\section*{Premises and statement}

\paragraph{The operator to be transformed.}
Take $N$ nuclei of masses $m_i$ on one Born--Oppenheimer surface $V$, invariant under translation and rotation, with a nonlinear reference configuration. Remove the centre-of-mass motion and collect the vectors $\sqrt{m_i}\,\mathbf R_i$, measured from the centre of mass, in one vector $X$ of a Euclidean space of dimension $3N-3$. The starting point is
\begin{equation}\label{start}
H_X=-\frac{\hbar^2}{2}\nabla^2+V,
\end{equation}
acting on functions $\Psi$ normalised with the Cartesian volume. Nuclear spin and permutation symmetry are not imposed. Repeated indices are summed: $a,b,c$ over the body axes and $j,k$ over the $3N-6$ modes. Sums over the nuclei $i$ are written out.

\paragraph{What fixes the body frame.}
Write
\begin{equation}\label{coords}
X=S\rho,\qquad \rho=\rho^0+l_kQ_k,\qquad S=R_z(\phi)R_y(\theta)R_z(\chi),
\end{equation}
where $\rho^0$ is the mass-weighted reference configuration and the active rotation $S$ acts on every nucleus. Let $M_a$ act on each nuclear three-vector as $\mathbf e_a\times$. The $M_a$ are antisymmetric, and $[M_a,M_b]=\epsilon_{abc}M_c$. With $u_a=M_a\rho^0$, the constant mode vectors obey
\begin{equation}
l_j\cdot l_k=\delta_{jk},\qquad u_a\cdot l_k=0 .
\end{equation}
The second relation is the Eckart condition. Because the reference is nonlinear, the $u_a$ span a three-dimensional space $\mathcal U$. The set of modes is complete: $\mathcal U$ and the $l_k$ together span the whole space.

\paragraph{Which inertia tensor is inverted.}
A rotation about axis $a$ moves the actual configuration along $t_a=M_a\rho$, and the instantaneous inertia tensor is $I_{ab}=t_a\cdot t_b$. Part of $t_a$ lies along the modes:
\begin{equation}
C_{ak}=t_a\cdot l_k=\zeta^a_{jk}Q_j,\qquad \zeta^a_{jk}=l_k\cdot M_al_j=-\zeta^a_{kj}.
\end{equation}
The remainder $n_a=t_a-C_{ak}l_k$ lies in $\mathcal U$, and its Gram matrix is the tensor to be inverted:
\begin{equation}
\begin{gathered}
I'_{ab}=n_a\cdot n_b=I_{ab}-C_{ak}C_{bk},\\
\mu_{ab}=(I'^{-1})_{ab},\qquad \mu=\det(\mu_{ab}),\qquad w=\mu^{-1/2}.
\end{gathered}
\end{equation}
The matrix $(\mu_{ab})$ is written $\boldsymbol\mu$. We work in a connected region where $I'$ is positive definite, $0<\theta<\pi$, and the coordinates are one-to-one. Wavefunctions are smooth and vanish near its boundary; Hermitian means symmetric on such functions.

\paragraph{Why $J_a$ is a quasi-momentum.}
Define $d\Omega_a$ by $S^{-1}dS=M_a\,d\Omega_a$. Differentiating the three factors of $S$ gives
\begin{equation}
d\Omega=E\begin{pmatrix}d\theta\\ d\phi\\ d\chi\end{pmatrix},\qquad
E=\begin{pmatrix}\sin\chi&-\sin\theta\cos\chi&0\\ \cos\chi&\sin\theta\sin\chi&0\\ 0&\cos\theta&1\end{pmatrix},
\end{equation}
with $\det E=\sin\theta$. The dual derivatives $D_a=(E^{-1})_{sa}\partial_s$, with $s$ running over the angles, are
\begin{equation}
\begin{aligned}
D_x&=\sin\chi\,\partial_\theta-\frac{\cos\chi}{\sin\theta}\,\partial_\phi+\cot\theta\cos\chi\,\partial_\chi,\\
D_y&=\cos\chi\,\partial_\theta+\frac{\sin\chi}{\sin\theta}\,\partial_\phi-\cot\theta\sin\chi\,\partial_\chi,\qquad D_z=\partial_\chi .
\end{aligned}
\end{equation}
They satisfy $D_aS=SM_a$, so $D_a$ rotates all nuclei about body axis $a$ at fixed $Q$. Hence $J_a=-i\hbar D_a$ is a body component of the total nuclear angular momentum. The same relation gives $[J_a,J_b]=-i\hbar\epsilon_{abc}J_c$. Since they do not commute, the $J_a$ are not the momenta conjugate to any three coordinates.

With $\partial_k=\partial/\partial Q_k$, define also
\begin{equation}
P_k=-i\hbar\partial_k,\qquad \pi_a=C_{ak}P_k,\qquad K_a=D_a-C_{ak}\partial_k ,
\end{equation}
so that $J_a-\pi_a=-i\hbar K_a$. The differential of \eqref{coords} is
\begin{equation}\label{dX}
S^{-1}dX=t_a\,d\Omega_a+l_k\,dQ_k .
\end{equation}

\paragraph{Two divergences vanish.}
The identities
\begin{equation}\label{div}
\partial_s\bigl[\sin\theta\,(E^{-1})_{sa}\bigr]=0,\qquad \partial_kC_{ak}=\zeta^a_{kk}=0
\end{equation}
hold. For $a=x$ the first reads $\partial_\theta(\sin\theta\sin\chi)+\partial_\chi(\cos\theta\cos\chi)=0$, for $a=y$ it reads $\partial_\theta(\sin\theta\cos\chi)-\partial_\chi(\cos\theta\sin\chi)=0$, and for $a=z$ it is $\partial_\chi\sin\theta=0$. The second follows from the antisymmetry of $\zeta^a$. Integration by parts then shows that $J_a$, $\pi_a$ and $P_k$ are each Hermitian for the volume
\begin{equation}
d\tau=\sin\theta\,d\theta\,d\phi\,d\chi\prod_k dQ_k .
\end{equation}

\paragraph{The result.}
On $\psi=\mu^{-1/4}\Psi$, normalised with $d\tau$, the operator \eqref{start} becomes the Wilson--Howard--Darling--Dennison Hamiltonian
\begin{equation}\label{H}
\begin{aligned}
H={}&\tfrac12\,\mu^{1/4}(J_a-\pi_a)\,\mu^{-1/2}\mu_{ab}\,(J_b-\pi_b)\,\mu^{1/4}\\
&+\tfrac12\,\mu^{1/4}P_k\,\mu^{-1/2}P_k\,\mu^{1/4}+V .
\end{aligned}
\end{equation}
Each operator acts on everything to its right. Taking the adjoint reverses the order of Hermitian factors, and $\mu_{ab}$ is real and symmetric, so $H$ is Hermitian for $d\tau$.

\section*{First derivation: the metric and Podolsky's rule}

\paragraph{The determinant contains $I'$.}
Squaring \eqref{dX} gives the line element in the differentials $(d\Omega,dQ)$. Its matrix factorises:
\begin{equation}
G=\begin{pmatrix}I&C\\ C^T&1\end{pmatrix}
=\begin{pmatrix}1&C\\ 0&1\end{pmatrix}
\begin{pmatrix}I'&0\\ 0&1\end{pmatrix}
\begin{pmatrix}1&0\\ C^T&1\end{pmatrix}.
\end{equation}
The outer factors have unit determinant and are inverted by changing the sign of $C$. Therefore
\begin{equation}\label{Ginv}
\det G=\det I'=w^2,\qquad
G^{-1}=\begin{pmatrix}\boldsymbol\mu&-\boldsymbol\mu C\\ -C^T\boldsymbol\mu&1+C^T\boldsymbol\mu C\end{pmatrix}.
\end{equation}

\paragraph{The Laplacian needs true coordinates.}
For coordinates $\xi^r$ with metric $g_{rs}$, inverse $g^{rs}$ and determinant $g$, the volume is $\sqrt g\prod d\xi^r$ and the Laplace--Beltrami formula reads
\begin{equation}\label{LB}
\nabla^2=\frac1{\sqrt g}\,\partial_r\sqrt g\,g^{rs}\partial_s .
\end{equation}
Podolsky's rule is this formula followed by a rescaling of the wavefunction. It cannot be applied to $G$ as it stands, because the $d\Omega_a$ are not differentials of coordinates. Take $\xi=(\theta,\phi,\chi,Q)$, let $r,s$ now run over all of these, and put $W=\mathrm{diag}(E,1)$. Then
\begin{equation}
(g_{rs})=W^TGW,\qquad (g^{rs})=W^{-1}G^{-1}W^{-T},\qquad \sqrt g=w\sin\theta .
\end{equation}
The Cartesian volume is thus $w\,d\tau$.

\paragraph{The extension to quasi-momenta.}
Let $D_\kappa=(W^{-1})_{r\kappa}\partial_r$ stand for the list $(D_a,\partial_k)$. In \eqref{LB} the right-hand factor $W^{-T}$ combines with $\partial_s$ to give $D_{\kappa'}$ at once. The left-hand factor $W^{-1}$ stands behind the outer derivative and has to be moved through it. For any function $f$, the first identity in \eqref{div} gives
\begin{equation}
\frac1{\sin\theta}\,\partial_r\bigl[\sin\theta\,(W^{-1})_{r\kappa}f\bigr]=D_\kappa f .
\end{equation}
Consequently
\begin{equation}\label{quasi}
\nabla^2=w^{-1}D_\kappa\,w\,(G^{-1})_{\kappa\kappa'}D_{\kappa'} .
\end{equation}
This has the form of \eqref{LB}, with $G$ for the metric and $D_\kappa$ for the derivatives. The factor $\sin\theta$ has been used up in moving $W^{-1}$, which is why it does not appear in \eqref{H}.

\paragraph{Why $\pi_a$ can stand on the left.}
Insert the blocks of \eqref{Ginv} in \eqref{quasi}. The four terms that contain $\boldsymbol\mu$ combine into a product:
\begin{equation}
w\nabla^2=(D_a-\partial_kC_{ak})\,w\mu_{ab}\,(D_b-C_{bj}\partial_j)+\partial_k\,w\,\partial_k .
\end{equation}
In the left bracket $\partial_k$ acts on $C_{ak}$ and on all that follows. By the second identity in \eqref{div} the two may be interchanged, and the bracket is $K_a$. Hence
\begin{equation}\label{lap}
\nabla^2=w^{-1}\bigl(K_a\,w\mu_{ab}K_b+\partial_k\,w\,\partial_k\bigr).
\end{equation}

\paragraph{Where the quarter powers come from.}
The norm is $\int|\Psi|^2w\,d\tau$. Setting $\psi=w^{1/2}\Psi$ makes it $\int|\psi|^2d\tau$ and turns the Hamiltonian into $w^{1/2}H_Xw^{-1/2}$. To the left of the bracket in \eqref{lap} there now stands $w^{1/2}w^{-1}=\mu^{1/4}$, to its right $w^{-1/2}=\mu^{1/4}$, and between the derivatives $w=\mu^{-1/2}$. Multiplying by $-\hbar^2/2$, with $-i\hbar K_a=J_a-\pi_a$ and $-i\hbar\partial_k=P_k$, gives \eqref{H}.

\section*{Second derivation: squaring the Cartesian gradient}

\paragraph{The Eckart condition inverts the coordinate map.}
This route uses the chain rule in place of \eqref{LB}. Define
\begin{equation}
A_{ab}=u_a\cdot t_b=u_a\cdot n_b,\qquad v_a=(A^{-1})_{ab}u_b .
\end{equation}
The matrix $A$ is linear in $Q$ apart from a constant. It is invertible because the $u_a$ and the $n_a$ are both bases of $\mathcal U$. By construction $v_a\cdot t_b=\delta_{ab}$ and $v_a\cdot l_k=0$. Thus the $v_a$ are the basis of $\mathcal U$ dual to the $n_a$, and
\begin{equation}\label{dual}
v_a=\mu_{ab}n_b,\qquad v_a\cdot v_b=\mu_{ab}.
\end{equation}
With $I^0_{ab}=u_a\cdot u_b$ the second relation reads $\boldsymbol\mu=A^{-1}I^0A^{-T}$, so that
\begin{equation}\label{wA}
w=|\det A|\,(\det I^0)^{-1/2}.
\end{equation}

Projecting \eqref{dX} on $v_a$ and on $l_k$ gives
\begin{equation}
d\Omega_a=v_a\cdot S^{-1}dX,\qquad dQ_k=(l_k-C_{ak}v_a)\cdot S^{-1}dX .
\end{equation}
Substitute these in $d\Psi=(D_a\Psi)\,d\Omega_a+(\partial_k\Psi)\,dQ_k$ and read off the coefficient of $dX$:
\begin{equation}\label{grad}
\nabla=S\,\mathcal G,\qquad \mathcal G=v_aK_a+l_k\partial_k .
\end{equation}
The combination $J_a-\pi_a$ is therefore present already in the Cartesian momentum.

\paragraph{The rotation does not drop out of the square.}
The left gradient differentiates the $S$ of the right one. In Cartesian components, $\mathcal G_\alpha$ applied to $S$ gives $v_{a\alpha}SM_a$. With $S^TS=1$ this yields
\begin{equation}
\nabla^2=\mathcal G\cdot\mathcal G+v_a\cdot M_a\mathcal G .
\end{equation}
The space $\mathcal U$ is fixed, so the $v_a$ and all their derivatives are orthogonal to the constant $l_k$. The cross terms in $\mathcal G\cdot\mathcal G$ vanish, leaving $v_a\cdot K_av_bK_b+\partial_k\partial_k$. Move $v_a$ to the right of $K_a$ and use \eqref{dual}:
\begin{equation}\label{first}
\nabla^2=K_a\mu_{ab}K_b+\partial_k\partial_k+\gamma_k\partial_k+\beta_cK_c ,
\end{equation}
\begin{equation}
\gamma_k=v_a\cdot M_al_k,\qquad \beta_c=v_a\cdot M_av_c-(K_av_a)\cdot v_c .
\end{equation}
In $(K_av_a)$ the derivative stops at the bracket. It remains to evaluate the two first-order coefficients.

\paragraph{The vibrational coefficient is a gradient.}
Since $\partial_kt_a=M_al_k$, we have $\partial_kA_{ba}=u_b\cdot M_al_k$. Jacobi's formula for the derivative of a determinant and \eqref{wA} give
\begin{equation}\label{gam}
\gamma_k=(A^{-1})_{ab}\,\partial_kA_{ba}=\partial_k\ln|\det A|=\partial_k\ln w .
\end{equation}

\paragraph{The rotational coefficient needs the commutator.}
Any vector $y$ in $\mathcal U$ equals $(y\cdot t_b)v_b$. Differentiating $v_a\cdot t_b=\delta_{ab}$ therefore gives $\partial_kv_a=-(v_a\cdot M_bl_k)v_b$. The $v_a$ do not depend on the angles, and $C_{ak}l_k=t_a-n_a$, so
\begin{equation}
(K_av_a)=\bigl[v_a\cdot M_b(t_a-n_a)\bigr]v_b=(v_a\cdot M_bt_a)\,v_b .
\end{equation}
The term in $n_a$ has dropped out because $v_a\cdot M_bn_a=I'_{ac}\,v_a\cdot M_bv_c$ contracts a symmetric matrix with an antisymmetric one. In the first term of $\beta_c$ put $v_c=\mu_{cb}(t_b-C_{bk}l_k)$. Then
\begin{equation}
\beta_c=\mu_{cb}\bigl[v_a\cdot(M_at_b-M_bt_a)-C_{bk}\gamma_k\bigr].
\end{equation}
The first part vanishes, since $v_a\cdot[M_a,M_b]\rho=\epsilon_{abc}\,v_a\cdot t_c=\epsilon_{aba}=0$. With \eqref{gam},
\begin{equation}\label{bet}
\beta_c=-\mu_{cb}C_{bk}\,\partial_k\ln w=\mu_{cb}\,(K_b\ln w).
\end{equation}
Both coefficients are logarithmic derivatives of the same function $w$. By the product rule, \eqref{first} with \eqref{gam} and \eqref{bet} is the operator \eqref{lap}.

\paragraph{The volume follows without a Jacobian.}
Write the Cartesian volume as $\eta w\,d\tau$, with $\eta$ an unknown positive function. For real $\Phi$ and $\Psi$, integrate \eqref{lap} by parts using \eqref{div}, and identify the gradients by \eqref{dual} and \eqref{grad}:
\begin{equation}
\int\Phi\,\nabla^2\Psi\;\eta w\,d\tau=-\int\bigl(\eta\,\nabla\Phi+\Phi\,\nabla\eta\bigr)\cdot\nabla\Psi\;w\,d\tau .
\end{equation}
The Laplacian is symmetric for the Cartesian volume, so the right side is unchanged when $\Phi$ and $\Psi$ are exchanged. For $\Psi=\eta\Phi$ this requires $\int\Phi^2|\nabla\eta|^2w\,d\tau=0$ for every $\Phi$. Hence $\eta$ is a constant, which can be absorbed in the normalisation. The function normalised with $d\tau$ is $\psi=w^{1/2}\Psi$, and $w^{1/2}H_Xw^{-1/2}$ is again \eqref{H}.

\section*{What each route assumes}

\paragraph{Common premises.}
Both routes start from \eqref{start} and use a nonlinear reference, constant orthonormal mode vectors and the identities \eqref{div}. Neither expands in $Q$ or uses the form of $V(Q)$, so the $l_k$ need not diagonalise a force-constant matrix. Both hold in the region where $I'$ is positive definite and the coordinates are one-to-one. Neither supplies boundary conditions at $\det I'=0$.

\paragraph{The metric route.}
It takes the Laplace--Beltrami formula and the volume $\sqrt g\prod d\xi^r$ as known theorems. Its extension to quasi-momenta rests on the $D_a$ being free of divergence for the weight $\sin\theta$. Its algebra makes no use of the completeness of the modes. For a subset of the $l_k$ it still gives \eqref{H}, with $C$ and $I'$ built from that subset, as the Laplace--Beltrami Hamiltonian of the surface swept out by those modes and the rotations. To adopt that operator for a constrained molecule is a further postulate, separate from \eqref{start}.

\paragraph{The gradient route.}
It takes the chain rule, Jacobi's formula, the commutator of the $M_a$ and the symmetry of the Cartesian Laplacian. The weight $w$ emerges from the first-order terms, and the volume is fixed up to a constant. Completeness is needed: it places $n_a$ in $\mathcal U$ and makes \eqref{grad} the whole gradient. This route therefore treats all $3N-6$ modes together.

\section*{The breathing mode of a model SF$_6$}

\paragraph{The ordering amounts to a potential.}
Put $\sigma=w^{1/2}$ and apply the product rule in \eqref{H}. The cross terms between derivatives of $\sigma$ and of $\psi$ cancel because $\mu_{ab}$ is symmetric, and
\begin{equation}\label{U}
\begin{gathered}
H=\tfrac12(J_a-\pi_a)\mu_{ab}(J_b-\pi_b)+\tfrac12P_kP_k+U+V,\\
U=\frac{\hbar^2}{2\sigma}\bigl[\partial_k\partial_k\sigma+K_a(\mu_{ab}K_b\sigma)\bigr].
\end{gathered}
\end{equation}
Here $U$ is a function of $Q$: its derivatives act on $\sigma$ and $\mu_{ab}$, and not on $\psi$.

\paragraph{One mode alone.}
Assume a regular octahedron, with sulfur at the centre and six fluorine atoms of mass $m$ at distance $r$, whose reference value is $r_e$. Let $q_0=|\rho^0|=\sqrt{6m}\,r_e$. The breathing vector is $l=\rho^0/q_0$, and $\rho=ql$ with $q=q_0+Q=\sqrt{6m}\,r$. The sulfur atom stays at rest, so its mass does not enter. Since $t_a=(q/q_0)u_a$, the Eckart condition gives $C=0$ and $\pi_a=0$. Then
\begin{equation}
I'_{ab}=4mr^2\delta_{ab}=\tfrac23q^2\delta_{ab},\qquad \mu=\Bigl(\frac{3}{2q^2}\Bigr)^3,\qquad \sigma\propto q^{3/2}.
\end{equation}
Adopt the postulate of the metric route for this single mode. Equation \eqref{U} gives $U_1=3\hbar^2/(8q^2)$. On states where $J_aJ_a$ has the value $\hbar^2J(J+1)$,
\begin{equation}\label{one}
H_1=\tfrac12P^2+B(q)\bigl[J(J+1)+\tfrac12\bigr]+V,\qquad B(q)=\frac{3\hbar^2}{4q^2},
\end{equation}
where the $\tfrac12$ in the bracket is $U_1=B/2$.

\paragraph{Its levels.}
Assume $V=\tfrac18\omega^2(q-q_0^2/q)^2$, which has its minimum at $q_0$ with curvature $\omega^2$, and take square-integrable functions on $q>0$. Then \eqref{one} is a radial oscillator of frequency $\omega/2$ with an inverse-square term. With $x=\omega q^2/(2\hbar)$ and $\nu=0,1,2,\dots$, its eigenfunctions are $q^{\lambda+1/2}e^{-x/2}L_\nu^{(\lambda)}(x)$, where $L_\nu^{(\lambda)}$ is a Laguerre polynomial. The energies are
\begin{equation}
\begin{gathered}
E_{\nu J}=\hbar\omega\bigl(\nu+\tfrac12\bigr)+\tfrac12\hbar\omega(\lambda-\lambda_0),\\
\lambda^2=\lambda_0^2+1+\tfrac32J(J+1),\qquad \lambda_0=\frac{\omega q_0^2}{2\hbar}.
\end{gathered}
\end{equation}
Omitting $U_1$ would replace the term $1$ in $\lambda^2$ by $\tfrac14$. Because $\lambda$ does not depend on $\nu$, the vibrational spacing at fixed $J$ is $\hbar\omega$ in either case.

Take $m=$ 18.998 amu, an assumed $r_e=$ 1.6 \AA{} and an assumed harmonic wavenumber $\omega/(2\pi c)=$ 800 cm$^{-1}$. With energies divided by $hc$, the model has $B(q_0)=$ 0.0867 cm$^{-1}$. The term $U_1$ raises each $J=0$ level by 0.0433 cm$^{-1}$, which agrees with $B(q_0)/2$ to the figures shown.

\paragraph{Dropping modes does not commute with the transformation.}
Now keep all fifteen modes and evaluate $U$ on the breathing line, where the other fourteen coordinates are zero. There $C=0$, so the term with $K_a$ in \eqref{U} vanishes. The derivatives of $\sigma$ across the line remain. Put $\Lambda_k=A^{-1}\partial_kA$. The second derivatives of $A$ vanish, so \eqref{wA} gives
\begin{equation}
U=\frac{\hbar^2}{8}\sum_k\bigl[(\operatorname{tr}\Lambda_k)^2-2\operatorname{tr}(\Lambda_k^2)\bigr].
\end{equation}
On the line $A_{ab}=\tfrac23q_0q\,\delta_{ab}$. Expanding the two vector products in $u_a\cdot M_bl_k$ gives $\partial_kA=(\operatorname{tr}F_k)1-F_k$, with $F_k=\sum_il_{ik}(\rho^0_i)^T$.

For the octahedron $\sum_i\rho^0_i(\rho^0_i)^T=\tfrac13q_0^2\,1$. Six orthonormal modes can therefore be chosen as uniform strains $l_{ik}=\sqrt3\,Z_k\rho^0_i/q_0$, with symmetric $3\times3$ matrices obeying $\operatorname{tr}(Z_jZ_k)=\delta_{jk}$. For these $F_k=q_0Z_k/\sqrt3$ and
\begin{equation}
\Lambda_k=\frac{\sqrt3}{2q}\bigl[(\operatorname{tr}Z_k)1-Z_k\bigr].
\end{equation}
The other nine modes are orthogonal to all strains and to the $u_a$. Both the symmetric and the antisymmetric part of their $F_k$ vanish, and they contribute nothing.

The breathing mode, $Z=1/\sqrt3$, contributes $3\hbar^2/(8q^2)$ as before. Each of the five traceless strains contributes $-3\hbar^2/(16q^2)$. The sum is
\begin{equation}
U=-\frac{9\hbar^2}{16q^2}=-\frac{\hbar^2}{8}\mu_{aa}=-\tfrac34B(q).
\end{equation}
At $q_0$ the model gives $U/(hc)=$ −0.0650 cm$^{-1}$, against $U_1/(hc)=$ 0.0433 cm$^{-1}$. The two have opposite signs. The first belongs to the Cartesian operator \eqref{start} and follows by either route; the second belongs to the one-mode surface and rests on the further postulate of the metric route.

The plot below shows $U_1$, the contribution of the five traceless strains and their sum $U$ along the breathing line, against $r=q/\sqrt{6m}$ for $m=$ 18.998 amu, with $r_e=$ 1.6 \AA{} marked. Although their coordinates are zero on this line, the five strains contribute $-\tfrac52U_1$ and outweigh the breathing mode. All three curves scale as $1/r^2$, so $U=-\tfrac32U_1$ and the signs are opposite at every distance.

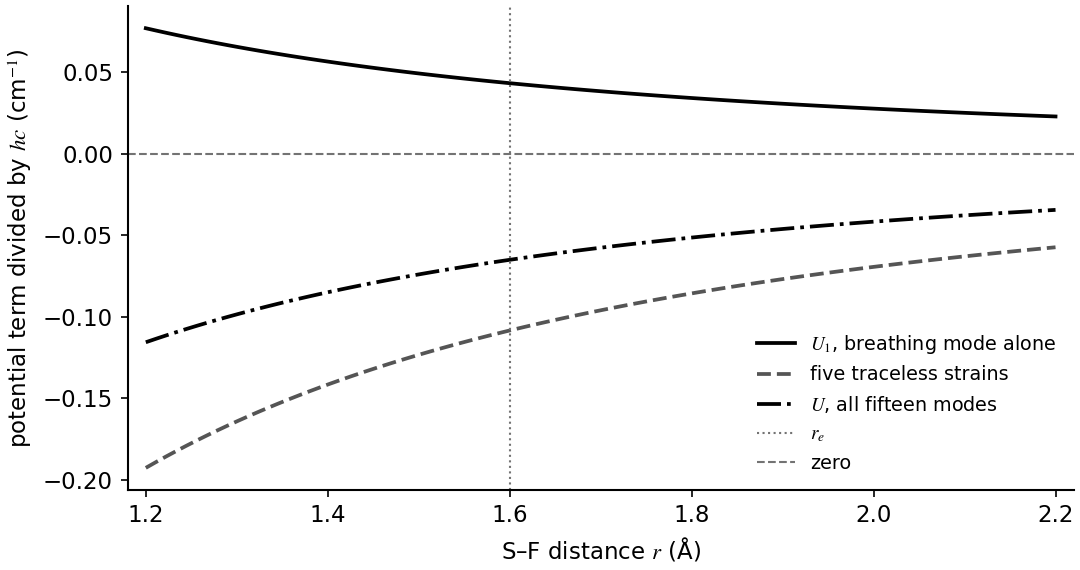

